# The rationally extended radial oscillator and ħ-dependent shape invariance

## Statement

**Conventions.** The radial equation is taken on $r>0$ in units with $2m=1$, and $\psi$ is $r$ times the radial wave function. The frequency $\omega$ is positive, $l\ge 0$, and $a=\hbar(l+1)$. The superpotential is

$$W(r,a)=\frac{\omega r}{2}-\frac{a}{r}+\frac{2\hbar\omega r}{\omega r^2+2a-\hbar}-\frac{2\hbar\omega r}{\omega r^2+2a+\hbar}.\tag{1}$$

For $\hbar=1$ the last two denominators are $\omega r^2+2l+1$ and $\omega r^2+2l+3$. The first two terms form the superpotential of the plain radial oscillator. The last two add up to $4\hbar^2\omega r/[(\omega r^2+2a)^2-\hbar^2]$, so that $W$ depends on $\hbar$ at fixed $a$. The partner Hamiltonians are

$$H_\mp(a)=-\hbar^2\frac{d^2}{dr^2}+W^2\mp\hbar\frac{dW}{dr}.$$

A bound state is a square-integrable solution that is regular at the origin, which means $\psi\propto r^{l+1}$ for $H_-$ and $\psi\propto r^{l+2}$ for $H_+$.

The proofs use the dimensionless quantities

$$x=r\sqrt{\frac{\omega}{2\hbar}},\qquad z=x^2,\qquad \lambda=l+1,\qquad \alpha=l+\tfrac12,$$

$$p=z+\alpha,\qquad q=z+\alpha+1,\qquad c=\alpha(\alpha+1)=\lambda^2-\tfrac14 .$$

Then $W=\sqrt{\hbar\omega/2}\;w$ and $H_\mp=(\hbar\omega/2)\,h_\mp$, with $h_\mp=-d^2/dx^2+w^2\mp w'$ and

$$w=w_0+\delta,\qquad w_0=x-\frac{\lambda}{x},\qquad \delta=\frac{2x}{p}-\frac{2x}{q}=\frac{2x}{pq}.\tag{2}$$

A prime on $w,\delta,f,g,\psi,\phi,\chi$ means $d/dx$, and a prime on $L,M,P,Q,Y,F,K$ means $d/dz$. Eigenvalues of $h_-$ are written $\varepsilon$, so that $E=\hbar\omega\varepsilon/2$.

**1. Shape invariance.** With

$$U_\alpha=z+\frac{\alpha^2-\frac14}{z}-2\alpha-2+u_\alpha,\qquad u_\alpha=\frac{4(z-\alpha)}{(z+\alpha)^2},\tag{3}$$

the partner potentials are

$$w^2-w'=U_\alpha,\qquad w^2+w'=U_{\alpha+1}+4.\tag{4}$$

In the original units this reads $H_+(a)=H_-(a+\hbar)+2\hbar\omega$. The parameter step is $l\to l+1$.

**2. Spectrum and eigenfunctions.** The bound states of $H_-$ are nondegenerate and have $E_n=2n\hbar\omega$, that is $\varepsilon=4n$, for $n=0,1,2,\dots$ The unnormalised eigenfunctions are

$$\psi_n^\alpha=x^{\alpha+1/2}e^{-z/2}\,\frac{P_n^\alpha(z)}{p},\qquad P_n^\alpha=qL-pL',\qquad L=L_n^{\alpha-1}(z),\tag{5}$$

where $L_n^\beta$ is the generalised Laguerre polynomial. The polynomial $P_n^\alpha$ has degree $n+1$, so the family begins with $P_0^\alpha=z+\alpha+1$ and contains no constant. These are the exceptional $X_1$ Laguerre polynomials, here with $P_n^\alpha(0)>0$. As eigenfunctions of different energy are orthogonal, the polynomials are orthogonal on $z>0$ with the weight $z^\alpha e^{-z}/(z+\alpha)^2$.

**3. Failure of the supersymmetric WKB rule.** The supersymmetric WKB (SWKB) rule is the condition $J_n=n\pi$ on the action

$$J_n=\frac1\hbar\int\sqrt{E_n-W^2}\,dr=\int\sqrt{4n-w^2}\,dx,$$

taken between the two points where the root vanishes. The plain oscillator satisfies it for every $n$. For the superpotential (1),

$$J_n<n\pi\qquad\text{for } l\ge0,\quad 1\le n\le l+1,\tag{6}$$

and for large $\lambda$, with $n\ge1$ and $n/\lambda$ bounded,

$$\frac{J_n}{n\pi}=1-\frac{3}{32\,\lambda^{3/2}(\lambda+n)^{5/2}}+O(\lambda^{-6}).\tag{7}$$

Shape invariance with an additive parameter step therefore does not imply that the SWKB rule gives the spectrum.

Each of the two routes below proves statements 1 and 2 and the failure of the rule, the first through (6) and the second through (7). Both write the action as an integral over a width. Let $w$ increase monotonically from $-\infty$ to $\infty$, let $X(t)$ be the solution of $w(X)=t$, and put $k=2\sqrt n$. Taking $t=w$ as the variable and integrating by parts gives

$$J_n=\int_{-k}^{k}\frac{t\,X(t)}{\sqrt{k^2-t^2}}\,dt=\int_0^k\frac{t\,D(t)}{\sqrt{k^2-t^2}}\,dt,\qquad D(t)=X(t)-X(-t).\tag{8}$$

For $w_0$ the inverse is $X_0(t)=\frac12\left(t+\sqrt{t^2+4\lambda}\right)$. Hence $D=t$ and $J_n=\pi k^2/4=n\pi$, which proves the rule for the plain oscillator.

## Route 1: factorisation and turning-point algebra

### The partner potentials

Write $\delta=f-g$ with $f=2x/p$ and $g=2x/q$. Since $q-p=1$, partial fractions in $z$ give

$$2w_0f=4-\frac{8\alpha+2}{p},\qquad 2w_0g=4-\frac{8\alpha+6}{q},\qquad fg=-\frac{4\alpha}{p}+\frac{4(\alpha+1)}{q},$$

$$f^2=\frac4p-\frac{4\alpha}{p^2},\qquad g^2=\frac4q-\frac{4(\alpha+1)}{q^2},$$

$$f'=-\frac2p+\frac{4\alpha}{p^2},\qquad g'=-\frac2q+\frac{4(\alpha+1)}{q^2}.$$

Adding the terms of $w^2-w_0^2=2w_0(f-g)+f^2+g^2-2fg$ yields

$$w^2-w_0^2=\frac2p-\frac{4\alpha}{p^2}+\frac2q-\frac{4(\alpha+1)}{q^2}=-f'-g'.$$

With $w'=w_0'+f'-g'$, one of the two denominators drops out of each partner:

$$w^2-w'=w_0^2-w_0'-2f',\qquad w^2+w'=w_0^2+w_0'-2g'.$$

The plain parts are

$$w_0^2-w_0'=z+\frac{\alpha^2-\frac14}{z}-2\alpha-2,\qquad w_0^2+w_0'=z+\frac{(\alpha+1)^2-\frac14}{z}-2\alpha,$$

and the rational parts are $-2f'=u_\alpha$ and $-2g'=u_{\alpha+1}$. This proves (4).

### Why ħ stands in the superpotential

Replace $\hbar$ in the last two terms of (1) by a constant $b$ with $0<b<2a$, keeping $\hbar$ in $H_\mp$ and in the step $a\to a+\hbar$. The third term of $W$ then has simple poles of residue $b$ at $\omega r^2=b-2a$. At these points $W^2+\hbar\,dW/dr$ has double poles with the coefficient $b(b-\hbar)$.

The potential of $H_-(a+\hbar)$ is regular there, because its poles lie at $r=0$ and at $\omega r^2=\pm b-2a-2\hbar$. Two rational functions that differ by a constant on $r>0$ have the same poles. Shape invariance thus forces $b=\hbar$: the strength of the extension is tied to the parameter step.

### The spectrum

Define $A_\alpha=d/dx+w$ and $A_\alpha^\dagger=-d/dx+w$. Then $h_-(\alpha)=A_\alpha^\dagger A_\alpha$, and (4) becomes

$$A_\alpha A_\alpha^\dagger=A_{\alpha+1}^\dagger A_{\alpha+1}+4.\tag{9}$$

Bound states vanish as a power at the origin and fall off as a Gaussian times a power at infinity. Integration by parts therefore leaves no boundary terms, and an eigenfunction obeys $\|A_\alpha\psi\|^2=\varepsilon\|\psi\|^2$. No eigenvalue is negative. The equation $A_\alpha\psi=0$ has the solution

$$\psi_0^\alpha=x^{\alpha+1/2}e^{-z/2}\,\frac qp ,$$

which is regular and square integrable. It is the ground state, with $\varepsilon=0$.

If $\psi$ is a bound state of $h_-(\alpha+1)$ with eigenvalue $\varepsilon$, then by (9) $A_\alpha^\dagger\psi$ is an eigenfunction of $h_-(\alpha)$ with eigenvalue $\varepsilon+4$. Its squared norm is $(\varepsilon+4)\|\psi\|^2$, and it behaves as $x^{\alpha+1/2}$ at the origin. Starting from $\psi_0^{\alpha+n}$ and raising $n$ times gives a bound state of $h_-(\alpha)$ with $\varepsilon=4n$.

Conversely, let $\psi=x^{\alpha+1/2}[1+O(x^2)]$ be a bound state with $\varepsilon>0$. The leading power cancels in $A_\alpha\psi$, which is therefore a bound state of $h_-(\alpha+1)$ with eigenvalue $\varepsilon-4$. If $\varepsilon$ were not a multiple of 4, repeating this step would produce a negative eigenvalue. The list $\varepsilon=4n$ is thus complete. Each level is nondegenerate, since the regular solution at a given energy is unique up to a factor.

### The eigenfunctions

Formula (5) holds for $n=0$ and every $\alpha$. For the induction step, apply $A_\alpha^\dagger$ to a function of the form (5) at the parameter $\alpha+1$:

$$A_\alpha^\dagger\left[x^{\alpha+3/2}e^{-z/2}\frac Qq\right]=\frac{2x^{\alpha+1/2}e^{-z/2}}{pq}\left[(z^2-c)Q-zpQ'\right].$$

Take $Q=P_{n-1}^{\alpha+1}=(q+1)M-qM'$, where $M=L_{n-1}^\alpha=-L'$ and $L=L_n^{\alpha-1}$. Laguerre's equation for $L$ and its derivative read

$$zM'+(\alpha-z)M=nL,\qquad zM''=(z-\alpha-1)M'-(n-1)M.$$

The second of these turns $Q'=M+q(M'-M'')$ into

$$zQ'=zM+q\left[(\alpha+1)M'+(n-1)M\right].$$

With $z^2-c-pz=-\alpha q$ and $z^2-c+(\alpha+1)p=zq$, a factor $q$ separates:

$$(z^2-c)Q-zpQ'=q\left\{q\left[(z-\alpha)M-zM'\right]-npM\right\}=-nq\,(qL+pM).$$

The last bracket is $P_n^\alpha$. Hence

$$A_\alpha^\dagger\,\psi_{n-1}^{\alpha+1}=-2n\,\psi_n^\alpha,\tag{10}$$

which proves (5) for all $n$.

### The sign of the SWKB defect

Put $N=pq=z^2+2\lambda z+c=(z+\lambda)^2-\frac14$, so that $\delta=2x/N$ and $\delta'=2/N-8z(z+\lambda)/N^2$. For $\lambda\ge1$ one has $N\ge\frac34(z+\lambda)^2\ge3\lambda z$, and so

$$w'>\frac{z+\lambda}{z}\left(1-\frac{8z^2}{N^2}\right)\ge\frac{z+\lambda}{z}\left(1-\frac{8}{9\lambda^2}\right)>0.$$

Thus $w$ is monotonic and (8) applies.

For $t>0$ let $x_1=X(t)$ and $x_2=X(-t)$, and let a subscript 1 or 2 mark values at these points. Besides $D=x_1-x_2$, introduce $\sigma=x_1+x_2$ and $\mu=x_1x_2$. The sum and the difference of $w(x_1)=t$ and $w(x_2)=-t$ give

$$\frac\lambda\mu=1+\frac{\delta_1+\delta_2}{\sigma},\qquad 2t=D\left(1+\frac\lambda\mu\right)+\delta_1-\delta_2.\tag{11}$$

Eliminate $\lambda/\mu$ and use $z_1N_2-z_2N_1=D\sigma(c-\mu^2)$:

$$t-D=\frac{x_1\delta_1-x_2\delta_2}{\sigma}=\frac{2D\,(c-\mu^2)}{N_1N_2}.\tag{12}$$

The width is smaller than that of the plain oscillator wherever $\mu^2<c$. It remains to show that this holds for $0<t\le2\sqrt\lambda$.

Since $\delta>0$, the first of equations (11) gives $\mu<\lambda$. Therefore $z_i+\lambda<(\lambda/\mu)(z_i+\mu)=\lambda x_i\sigma/\mu$, and $\delta_i>2\mu^2/(\lambda^2\sigma^2x_i)$. Inserting this bound in the same equation and multiplying by $\mu(\lambda+\mu)$ gives

$$\lambda^2-\mu^2>\frac{2\mu^2(\lambda+\mu)}{\lambda^2\sigma^2}.$$

Suppose that $\mu^2\ge c$. The left side is then at most $\frac14$, while $\mu^2/\lambda^2\ge\frac34$. It follows that $\sigma^2>6(\lambda+\mu)$, and so

$$D^2=\sigma^2-4\mu>6\lambda+2\mu>7\lambda .$$

On the other hand, $p\ge2x\sqrt\alpha$ and $q>\alpha+1$ give $\delta<1/[\sqrt\alpha\,(\alpha+1)]<1$ for $\alpha\ge\frac12$. The second of equations (11) then gives $D<t+\frac12\le\frac52\sqrt\lambda$, that is $D^2<\frac{25}{4}\lambda$. The two bounds contradict each other, so $\mu^2<c$.

By (12), $D<t$ for $0<t\le2\sqrt\lambda$. For $1\le n\le\lambda$ this interval covers the whole range of the integral (8), and $J_n<n\pi$. This proves (6).

## Route 2: the differential equation and an expansion of the action

### Reduction to Kummer's equation

This route starts from the potential (3) and solves $-\psi''+U_\alpha\psi=4\nu\psi$ for real $\nu$. The function $\phi=x^{\alpha+1/2}e^{-z/2}$ obeys $\phi''=(U_\alpha-u_\alpha)\phi$. The substitution $\psi=\phi\,Y(z)$ therefore gives

$$zY''+(\alpha+1-z)Y'+\left[\nu-\frac{z-\alpha}{p^2}\right]Y=0.$$

Setting $Y=P/p$ removes the double pole. The coefficient of $P'$ becomes $\alpha+1-z-2z/p=(\alpha-z)q/p$, and that of $P$ becomes $\nu+(z-\alpha)/p$. The result is the $X_1$ Laguerre equation

$$zP''-\frac{z-\alpha}{p}\,(qP'-P)+\nu P=0.\tag{13}$$

Its exponents at $z=0$ are $0$ and $-\alpha$. The regular wave function belongs to the exponent $0$, for which $P$ is analytic and $P(0)\ne0$.

For any smooth $F(z)$, the combination $P=qF-pF'$ has $P'=F+p(F'-F'')$, and hence

$$qP'-P=p\left[(q+1)F'-qF''\right].\tag{14}$$

The factor $p$ cancels the remaining denominator in (13). Define $K=zF''+(\alpha-z)F'+\nu F$ and use its derivative to eliminate $F'''$ from $P''$:

$$zP''=2zF'-zF''+p\left[(\alpha+1)F''+(\nu-1)F'-K'\right].$$

On the left side of (13) the coefficients of $F''$, $F'$ and $F$ now collect to $zq$, $(\alpha-z)q$ and $\nu q$, so that

$$zP''-\frac{z-\alpha}{p}\,(qP'-P)+\nu P=qK-pK'.$$

Every solution of Kummer's equation $K=0$ thus supplies a solution of (13). The solution analytic at the origin is $F={}_1F_1(-\nu;\alpha;z)$. The contiguous relation $F-F'=(1+\nu/\alpha)\,{}_1F_1(-\nu;\alpha+1;z)$ gives

$$P={}_1F_1(-\nu;\alpha;z)+\frac{\alpha+\nu}{\alpha}\,p\;{}_1F_1(-\nu;\alpha+1;z),\qquad P(0)=\alpha+\nu+1.\tag{15}$$

### Quantisation

For $\nu=0$ one has $F=1$ and $P=q$. The wave function $\phi q/p$ is square integrable and has no node, so by Sturm's oscillation theorem it is the ground state. This excludes $\nu<0$. For $\nu\ge0$ the value $P(0)$ is positive, and (15) is the regular solution.

If $\nu>0$ is not an integer, the large-$z$ form ${}_1F_1(-\nu;\beta;z)\sim\Gamma(\beta)\,e^zz^{-\nu-\beta}/\Gamma(-\nu)$ applies to both terms of (15), and

$$P\sim(\alpha+\nu+1)\,\frac{\Gamma(\alpha)}{\Gamma(-\nu)}\,e^z z^{-\nu-\alpha}.$$

The coefficient does not vanish, so $\psi$ grows as $e^{z/2}$ times a power and is not a bound state.

If $\nu=n$ is a non-negative integer, the series for $F$ terminates and is proportional to $L_n^{\alpha-1}$. Then $P$ is proportional to $P_n^\alpha$, and $\psi$ is square integrable. The bound states in the potential $U_\alpha$ are therefore the functions (5), with $\varepsilon=4n$.

### Shape invariance as a consequence

The logarithmic derivative of the ground state is

$$-\frac{(\psi_0^\alpha)'}{\psi_0^\alpha}=x-\frac{\alpha+\frac12}{x}+\frac{2x}{p}-\frac{2x}{q}=w.$$

Hence $w^2-w'=(\psi_0^\alpha)''/\psi_0^\alpha=U_\alpha$. This is the first of equations (4), and it identifies the Hamiltonian just solved with $h_-$.

For the second, write $\psi_1=\psi_1^\alpha$ and form $\chi=\psi_1'+w\psi_1=\psi_0^\alpha\,(\psi_1/\psi_0^\alpha)'$. With $F=L_1^{\alpha-1}=\alpha-z$, equation (14) gives $qP'-P=-p(q+1)$, and so

$$\chi=2x^{\alpha+3/2}e^{-z/2}\,\frac{qP'-P}{pq}=-2x^{\alpha+3/2}e^{-z/2}\,\frac{q+1}{q}=-2\psi_0^{\alpha+1}.$$

Therefore $\chi''=U_{\alpha+1}\chi$. The second derivative can also be found from $\psi_1''=(w^2-w'-4)\psi_1$, which gives

$$\chi'=w\chi-4\psi_1,\qquad \chi''=(w^2+w'-4)\chi .$$

As $\chi$ has no node, the two expressions for $\chi''$ require $w^2+w'=U_{\alpha+1}+4$. This completes (4).

### The size of the SWKB defect

With $x=\sqrt\lambda\,y$ and $\eta=\lambda^{-2}=\hbar^2/a^2$,

$$\frac{w}{\sqrt\lambda}=y-\frac1y+\frac{2\eta y}{(y^2+1)^2-\eta/4}.$$

The last term and its slope are of order $\eta$ uniformly in $y>0$, and the slope of $y-1/y$ exceeds 1. For small $\eta$ the function $w$ is therefore monotonic. By the implicit function theorem its inverse is analytic in $\eta$ on bounded intervals of $t/\sqrt\lambda$. Lagrange's inversion formula gives, through order $\eta^2$,

$$X=X_0-\delta\,\frac{dX_0}{dt}+\frac12\frac{d}{dt}\left(\delta^2\,\frac{dX_0}{dt}\right)+\dots,$$

where $\delta$ is evaluated at $X_0(t)$. Put $s=\sqrt{t^2+4\lambda}$. Then

$$\frac{dX_0}{dt}=\frac{X_0}{s},\qquad X_0^2+\lambda=X_0s,\qquad \frac1{X_0}=\frac{s-t}{2\lambda},$$

and the expansion of $\delta$ begins $2/(X_0s^2)+1/(2X_0^3s^4)$, with terms of order $\eta$ and $\eta^2$. To the same order,

$$\delta\,\frac{dX_0}{dt}=\frac{2}{s^3}+\frac{(s-t)^2}{8\lambda^2s^5},\qquad \delta^2\,\frac{dX_0}{dt}=\frac{2(s-t)}{\lambda s^5}.$$

The width $D$ is twice the odd part of $X$. The term $2/s^3$ is even in $t$ and drops out, so the action has no correction of first order in $\eta$. The odd part of the first expression is $-t/(4\lambda^2s^4)$. The even part of the second is $2/(\lambda s^4)$, whose derivative is $-8t/(\lambda s^6)$. Hence

$$D=t+\frac{t}{2\lambda^2s^4}-\frac{8t}{\lambda s^6}+O(t\eta^3)=t-\frac{t\,(12\lambda-t^2)}{2\lambda^2s^6}+O(t\eta^3).\tag{16}$$

Insert this in (8), set $t=k\sin\theta$ and $B=4\lambda$, and use $t^2(12\lambda-t^2)=(s^2-B)(4B-s^2)$:

$$J_n=n\pi-\frac{-G_1+5BG_2-4B^2G_3}{2\lambda^2}+O(n\eta^3),\qquad G_j=\int_0^{\pi/2}\frac{d\theta}{(B+k^2\sin^2\theta)^j}.$$

The first of these integrals is elementary, and the others follow from $G_{j+1}=-j^{-1}\,\partial G_j/\partial B$:

$$G_1=\frac{\pi}{2[B(B+k^2)]^{1/2}},\qquad G_2=\frac{\pi(2B+k^2)}{4[B(B+k^2)]^{3/2}},\qquad G_3=\frac{\pi(8B^2+8Bk^2+3k^4)}{16[B(B+k^2)]^{5/2}}.$$

Over a common denominator the terms in $k^0$ and $k^4$ cancel, leaving

$$-G_1+5BG_2-4B^2G_3=\frac{3\pi\sqrt B\,k^2}{4(B+k^2)^{5/2}}=\frac{3\pi n\sqrt\lambda}{16(\lambda+n)^{5/2}}.$$

Division by $2\lambda^2n\pi$ gives (7). For bounded $n/\lambda$ the correction in (7) is of order $\lambda^{-4}$ and the remainder of order $\lambda^{-6}$, so the rule fails for all sufficiently large $l$. At fixed $a$ and fixed energy the relative defect is of order $\hbar^4$.

## What each route assumes

Both routes take $\omega>0$, $l\ge0$ and the regular boundary condition at the origin. The condition on $l$ makes $p$ and $q$ positive, so the potentials have no singularity on $r>0$. Both use the width formula (8), and each proves separately the monotonicity that it requires.

**Route 1** takes the superpotential as given. Its spectral argument needs $A_\alpha$ and $A_\alpha^\dagger$ to be mutually adjoint on bound states, and it needs a normalisable zero mode at every parameter $\alpha,\alpha+1,\alpha+2,\dots$ The levels follow from (9) without any special function. Laguerre's equation and the derivative rule for Laguerre polynomials enter in the induction that verifies (5). The inequalities for the action use $\lambda\ge1$ and $n\le\lambda$ and involve no expansion. They fix the sign of the defect, and they show that the rule misses the first excited level for every $l\ge0$.

**Route 2** takes the potential (3) as given and finds the spectrum at one fixed $\alpha$. It uses the exponents at the regular singular point, the contiguous relation and large-$z$ form of Kummer's function, and Sturm's oscillation theorem. The superpotential and its shape invariance are results of this route. Its treatment of the action assumes large $\lambda$ with $n/\lambda$ bounded. Under these premises it gives the size of the defect, and the bound on $n/\lambda$ may exceed 1.

## The large-l limit in a model quantum dot

The extension $u_\alpha$ has the slope $du_\alpha/dz=4(3\alpha-z)/p^3$. It rises from its minimum at $z=0$ to a maximum at $z=3\alpha$ and then decays to zero, so

$$-\frac4\alpha\le u_\alpha\le\frac1{2\alpha}.\tag{17}$$

The potential therefore tends uniformly to that of the plain oscillator as $l\to\infty$.

For the eigenfunctions, the identity $L-L'=L_n^\alpha$ turns (5) into

$$\psi_n^\alpha=\phi\,L_n^\alpha+\phi\,\frac{L_n^{\alpha-1}}{p}.$$

The first term is the eigenfunction of the plain oscillator. With $p^2\ge4\alpha z$ and the Laguerre norm $\int_0^\infty z^\beta e^{-z}(L_n^\beta)^2dz=\Gamma(n+\beta+1)/n!$, the norm of the second term is at most $1/[2\sqrt{\alpha(\alpha+n)}]$ times that of the first. The eigenfunctions thus return to those of the plain oscillator as well.

As a model, take an electron in a spherical semiconductor quantum dot with parabolic confinement. Let the effective mass be $m^*$, and add the extension in each channel of angular momentum $l$. Restoring the mass replaces $r$ by $\sqrt{2m^*}\,r$, so that $x=r/r_0$ with $r_0=\sqrt{\hbar/m^*\omega}$. The radial potential without the constant in (3) is

$$V=\frac12m^*\omega^2r^2+\frac{\hbar^2l(l+1)}{2m^*r^2}+\Delta V,\qquad \Delta V=\frac{\hbar\omega}{2}\,u_\alpha .$$

Its levels are $\hbar\omega\,(2n+l+\frac32)$, the same as without $\Delta V$. By (17) the largest value of $|\Delta V|$ is $2\hbar\omega/\alpha$.

Assume for the model an effective mass of 0.2 electron masses and a confinement quantum $\hbar\omega$ of 50 meV. The length $r_0$ is then 2.76 nm. The table gives the largest added potential in this model and the relative SWKB defect $1-J_1/\pi$, which depends on $l$ alone. The defect is computed both by numerical quadrature of the action and from the leading term of (7).

| $l$ | Largest magnitude of $\Delta V$ (meV) | Defect by quadrature | Defect from (7) |
|---|---|---|---|
| 0 | 200 | 0.0212 | 0.0166 |
| 1 | 66.7 | 0.00233 | 0.00213 |
| 4 | 22.2 | 9.73 × 10⁻⁵ | 9.51 × 10⁻⁵ |
| 9 | 10.5 | 7.44 × 10⁻⁶ | 7.39 × 10⁻⁶ |
| 19 | 5.13 | 5.20 × 10⁻⁷ | 5.19 × 10⁻⁷ |

The defect is positive in every row, as (6) requires, and at $l=19$ the two values agree within one per cent.

The relative defect $1-J_1/\pi$ of the first excited level is plotted against $\lambda=l+1$ on logarithmic axes, with the quadrature values of the table as points. The leading term of (7), although derived for large $\lambda$, lies only 22 per cent below the quadrature at $l=0$ and approaches the points as $l$ grows. Both tend more slowly to the straight line $3/(32\lambda^4)$, which is the limit of that term for $\lambda\gg n$.

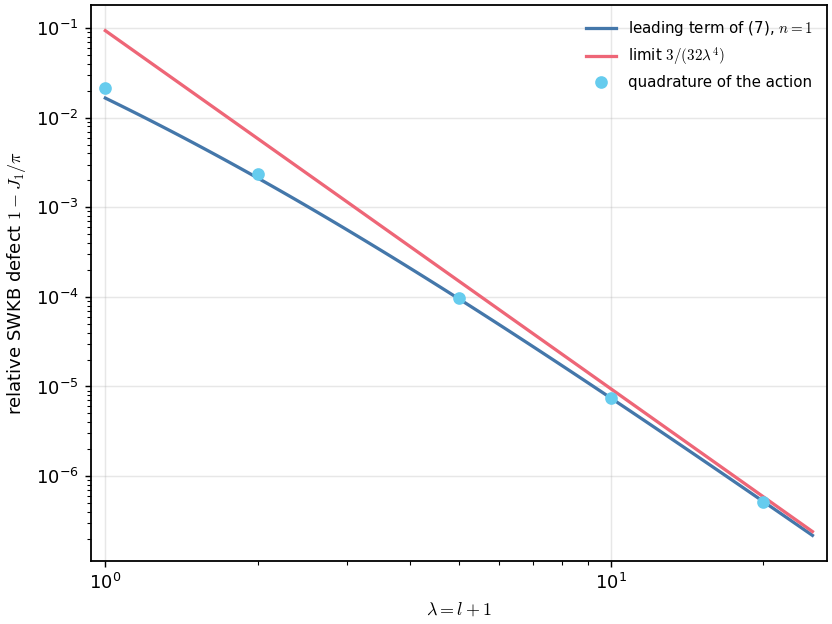

The derivation of (7) holds for any positive value of $k$, so it can be solved for the energy at which the action equals $n\pi$. To leading order the SWKB rule places the level too high by

$$E_n^{\mathrm{SWKB}}-E_n=\frac{3n\,\hbar\omega}{16\,\lambda^{3/2}(\lambda+n)^{5/2}}.$$

For $l=9$ and $n=1$ in the model dot this is 7.39 × 10⁻⁴ meV, on a radial excitation energy of 100 meV. At fixed $n$ the added potential vanishes as $1/l$ and the error of the SWKB level as $1/l^4$, while the radial level spacing is $2\hbar\omega$ for every $l$.